# Error scattering by a transposed dielectric preconditioner

### Size of the single-step error

We consider density mixing with the exact inverse dielectric operator of the wrong scheme: $(1-v\chi_0)^{-1}$, which belongs to potential mixing, replaces $(1-\chi_0v)^{-1}$. Here $\chi_0$ is the independent-electron response and $v$ the Coulomb interaction; exchange and correlation are omitted. The correct inverse removes a small error in one step, so whatever survives is due to the swap. We evaluate it to first order in a weak modulation of wavevector $q$, which couples a long wave $G'$ to a short wave $G=G'+q$, for a model metal with a local density of states and a model dielectric with a local polarizability (Fig. 1).

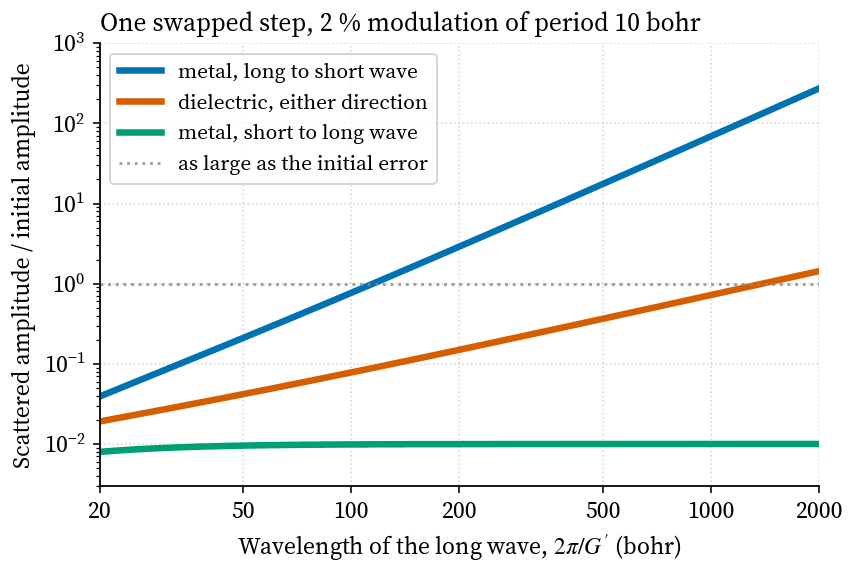

**Figure 1.** Magnitude of the density error scattered by one swapped step, relative to the initial amplitude, against the wavelength of the long wave. The density of states (metal, mean 0.0675 Ha⁻¹ bohr⁻³) or the polarizability (dielectric, mean dielectric constant 3.5) is modulated by 2 % with a period of 10 bohr. Blue: metal, long to short wave. Green: metal, short to long wave. Orange: dielectric, both directions. Dotted: scattered wave as large as the initial error. Analytic first-order results for the coupling $G'\leftrightarrow G'+q$.

The dangerous process is scattering out of long waves in the metal. The blue curve rises by two decades per decade of wavelength, the unscreened Coulomb factor $1/G'^2$, and its crossing of the dotted line marks the cell length above which a 2 % inhomogeneity suffices to produce a scattered wave larger than the error it came from. The dielectric reaches this level only near 1400 bohr, at a wavelength about an order of magnitude longer. The reverse process in the metal is negligible throughout: it never exceeds 1 %, because the preconditioner damps the long wave it feeds and so cancels the Coulomb divergence. All three amplitudes are proportional to the modulation. Doubling it therefore shortens the critical wavelength by about $\sqrt2$ in the metal, but by about 2 in the dielectric.

### Size of the error per step in a long iteration

The large single-step amplitude does not set the asymptotic convergence. Within one pair of waves, an error must go out and return before it can build on itself, so the factor per step is the geometric mean of the two amplitudes. On the logarithmic axis this is the point midway between the blue and green curves, and across the whole range it lies close to the orange curve. At 200 bohr, for example, the metal amplitudes of about 3 and 0.01 give $\sqrt{3\times0.01}\approx0.17$ per step: the first step enlarges the error, yet the iteration contracts. By this measure the metal is hardly worse than the dielectric. What distinguishes it is the strong asymmetry between the two directions, and hence a large transient.

The common scaling is general within these models; the near coincidence is not. For $G'\ll q$ the geometric mean is $c\,(q/G')\,[k^2/(k^2+q^2)]^{1/2}$ in the metal and $c\,(q/G')\,(\epsilon-1)/\epsilon$ in the dielectric, where $c=0.01$ is the Fourier coefficient of the relative modulation, $k$ the Thomas–Fermi wavevector and $\epsilon$ the mean dielectric constant. The bracketed root is 0.83 and the dielectric factor 0.72 for the present parameters. The second sideband, $G'-q$, raises both means by roughly $\sqrt2$ for long waves, which leaves the 200 bohr example convergent. These estimates require the product of outward and return amplitudes to be well below one. Towards the right edge of Fig. 1 this condition fails, and second-order terms must be included before a threshold for divergence can be assigned.